# Setting an arsine interlock when the barrier is not a capillary

An implanter enclosure holds an amperometric arsine cell whose interlock must trip at 50 ppb, where ppb means parts in $10^9$ by mole. At $T_0=$ 293 K and $p_0=$ 100 kPa, test gas of this composition gives a current $i_0=$ 60.0 nA. The enclosure runs at $T=$ 313 K and the same pressure. Which current should trip the interlock?

**Model and conventions.** Arsine crosses a barrier of open area $A$ and thickness $L$ and is consumed at the electrode behind it:

$$\mathrm{AsH_3+4\,H_2O\to H_3AsO_4+8\,H^++8\,e^-},\qquad n=8.$$

The electrode is fast enough to hold the arsine concentration there at zero. Currents are positive magnitudes with the background subtracted, and gases are ideal. The mole fraction outside is $x$. The coordinate $z$ runs from the outer face, $z=0$, to the electrode, $z=L$. The barrier is a model: a plate of long, straight, round pores of assumed diameter $d=$ 4 nm.

## A wrong attempt

**This attempt is wrong, and so is its answer.** Look for the faulty line as you read.

> **W1.** Air has no net flux through the barrier. With mole fraction $\xi(z)$, total concentration $c=p/(RT)$ and arsine flux $N$,
> $$N=-cD\,\frac{d\xi}{dz}+\xi N .$$
>
> **W2.** Separating variables and integrating from $\xi=x$ to $\xi=0$ gives
> $$i=nFAN=-\frac{nFADp}{LRT}\ln(1-x)\;\approx\;\frac{nFADp\,x}{LRT}.$$
> The leading relative correction to the linear form is $x/2$, here 2.5 × 10⁻⁸.
>
> **W3.** The diffusion coefficient is that of arsine in air, with an assumed temperature exponent of 1.75 $=7/4$:
> $$D=D_0\left(\frac{T}{T_0}\right)^{7/4}\frac{p_0}{p}.$$
>
> **W4.** Then $Dp/T\propto T^{3/4}$, independent of pressure, and the trip current is
> $$i_\text{wrong}=i_0\left(\frac{T}{T_0}\right)^{3/4}=\text{63.0 nA}.$$

**Stop and predict.** According to W4, what happens to the current if the same test gas is (a) warmed at fixed pressure, (b) brought to a lower pressure at fixed temperature?

*Answer.* (a) It rises. (b) It stays the same.

## The symptom

Two made-up readings, both with 50 ppb test gas, put W4 to the test:

| Temperature / K | Pressure / kPa | W4 predicts / nA | Reading / nA |
|---|---|---|---|
| 313 | 100 | 63.0 | 58.1 |
| 293 | 90 | 60.0 | 54.0 |

Warming lowers the current instead of raising it. Lowering the pressure lowers the current too, in proportion to the pressure. Both predictions fail.

## The faulty line

**Stop and predict.** Which of W1 to W4 first brings in the failed pressure law?

*Answer.* W3. The factor $1/p$ in $D$ comes from collisions between arsine and air molecules, and it cancels the $p$ in W2. Do such collisions control transport in these pores?

For a trace gas of molecular mass $m_1$ in a carrier of molecular mass $m_2$, hard-sphere kinetic theory gives the mean free path

$$\lambda=\frac{k_BT}{\pi\sigma^2p\,\sqrt{1+m_1/m_2}} .$$

Take $m_1=$ 77.95 amu for arsine, an assumed single mass $m_2=$ 29 amu for air, and an assumed collision distance $\sigma=$ 0.4 nm. At $T_0$ and $p_0$ this gives $\lambda=$ 41.9 nm, which is 10.5 pore diameters. Warming or lowering the pressure makes $\lambda$ longer still. The model therefore takes the Knudsen limit: molecules collide with the pore wall and not with one another.

W3 applied the temperature law of a wide capillary to a Knudsen barrier. W1 fails with it, because it too describes diffusion through a colliding carrier gas.

## The mended derivation

**Step 1: one pore.** Let molecules leave the wall in random directions (diffuse reflection), with a density $c_1(z)$ that varies linearly along the pore. A molecule crossing a section at angle $\theta$ to the axis last touched the wall a distance $s$ back, where the density was $c_1-s\cos\theta\,dc_1/dz$. With mean speed $\bar v$, the flux through the section is

$$J=-\frac{\bar v}{4\pi}\frac{dc_1}{dz}\left\langle\int s\cos^2\theta\,d\Omega\right\rangle ,$$

where the brackets average over the section. The term in $c_1$ itself cancels between the two directions of travel.

Write $s=\rho/\sin\theta$, where $\rho$ is the distance to the wall projected on the section. Averaged over points and directions in a circle of diameter $d$, $\langle\rho\rangle=4d/(3\pi)$. Hence

$$\left\langle\int s\cos^2\theta\,d\Omega\right\rangle=2\pi\,\frac{4d}{3\pi}\int_0^\pi\cos^2\theta\,d\theta=\frac{4\pi d}{3},$$

and so

$$J=-D_K\frac{dc_1}{dz},\qquad D_K=\frac{d\,\bar v}{3}=\frac d3\sqrt{\frac{8RT}{\pi M}},$$

with $M$ the molar mass of arsine.

**Stop and predict.** $D_K$ grows as $T^{1/2}$. Does the current at fixed $x$ and $p$ grow as well?

**Step 2: the current.** The concentration falls from $xp/(RT)$ at the outer face to zero at the electrode, so

$$i=\frac{nFAD_K\,p\,x}{LRT}=\frac{nFA\,d\,p\,x}{3L}\sqrt{\frac{8}{\pi MRT}} .$$

*Answer.* No. The gas density falls as $1/T$, which outweighs the gain in speed. At fixed $x$,

$$i\propto p\,T^{-1/2}.$$

**Step 3: the trip current.** At the calibration pressure,

$$i_\text{trip}=i_0\left(\frac{T_0}{T}\right)^{1/2}=\text{58.1 nA}.$$

This agrees with the warm reading of 58.1 nA. The factor $p/p_0$ likewise gives 54 nA for the low-pressure reading.

## The size of the error

**Stop and predict.** If the interlock is set to $i_\text{wrong}$, does it trip too early or too late?

*Answer.* Too late. The current is proportional to $x$, so the mole fraction that trips it is too high by the factor

$$\frac{i_\text{wrong}}{i_\text{trip}}=\left(\frac{T}{T_0}\right)^{3/4+1/2}=\left(\frac{T}{T_0}\right)^{5/4}.$$

The interlock meant for 50 ppb waits until 54.3 ppb, an error of 8.60 percent. A display corrected by the same wrong law shows 46.0 ppb when 50 ppb is present.

## Try the solid membrane

Replace the pores by a solid membrane in which arsine dissolves in proportion to its partial pressure and diffuses with a constant coefficient at each temperature. Let the permeability, solubility times diffusion coefficient, be $P=P_\infty e^{-E/(RT)}$ with an assumed $E=$ 20 kJ/mol. The cell has the same calibration current $i_0$.

**Stop and predict.** Does the capillary law now make the interlock late or early?

*Answer.* The dissolved concentration falls from its value at the outer face to zero at the electrode, so

$$i=\frac{nFAP\,p\,x}{L},\qquad \frac{i(T)}{i_0}=\exp\!\left[-\frac ER\left(\frac1T-\frac1{T_0}\right)\right]$$

at fixed $x$ and $p$. The current for 50 ppb becomes 101 nA. An interlock set to $i_\text{wrong}$ trips at 31.1 ppb, which is too early.

| Barrier | Pressure law at fixed $x$ | Temperature law at fixed $x$ |
|---|---|---|
| Capillary, molecular diffusion, small $x$ | independent of $p$ | $T^{3/4}$ for $D\propto T^{7/4}/p$ |
| Knudsen pores | $\propto p$ | $T^{-1/2}$ |
| Solid membrane | $\propto p$ | $e^{-E/(RT)}$ |

Within these three models, a pressure change at fixed temperature separates the capillary from the other two. Warming at fixed pressure then separates Knudsen pores from a membrane with $E>0$: the current falls for the pores and rises for the membrane.

Temperature is varied in the plot at a fixed pressure of 100 kPa and 50 ppb arsine, with $E=$ 20 kJ/mol for the membrane and all three barriers calibrated to $i_0$ at $T_0$. On warming from $T_0$, the membrane current climbs steeply and the capillary current gently, while the Knudsen current falls and meets the made-up warm reading.

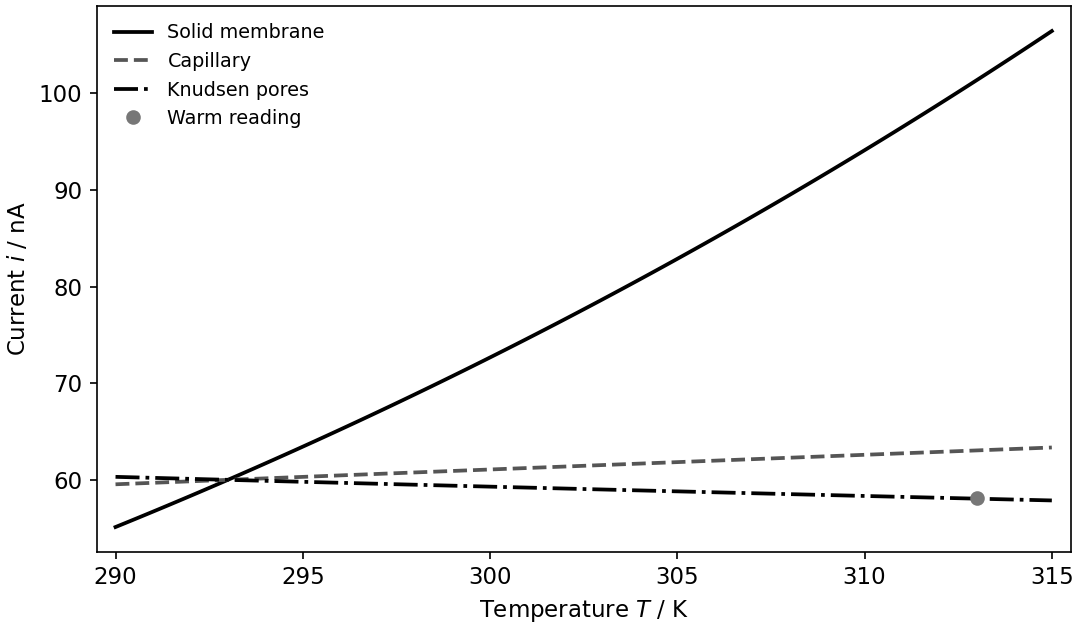

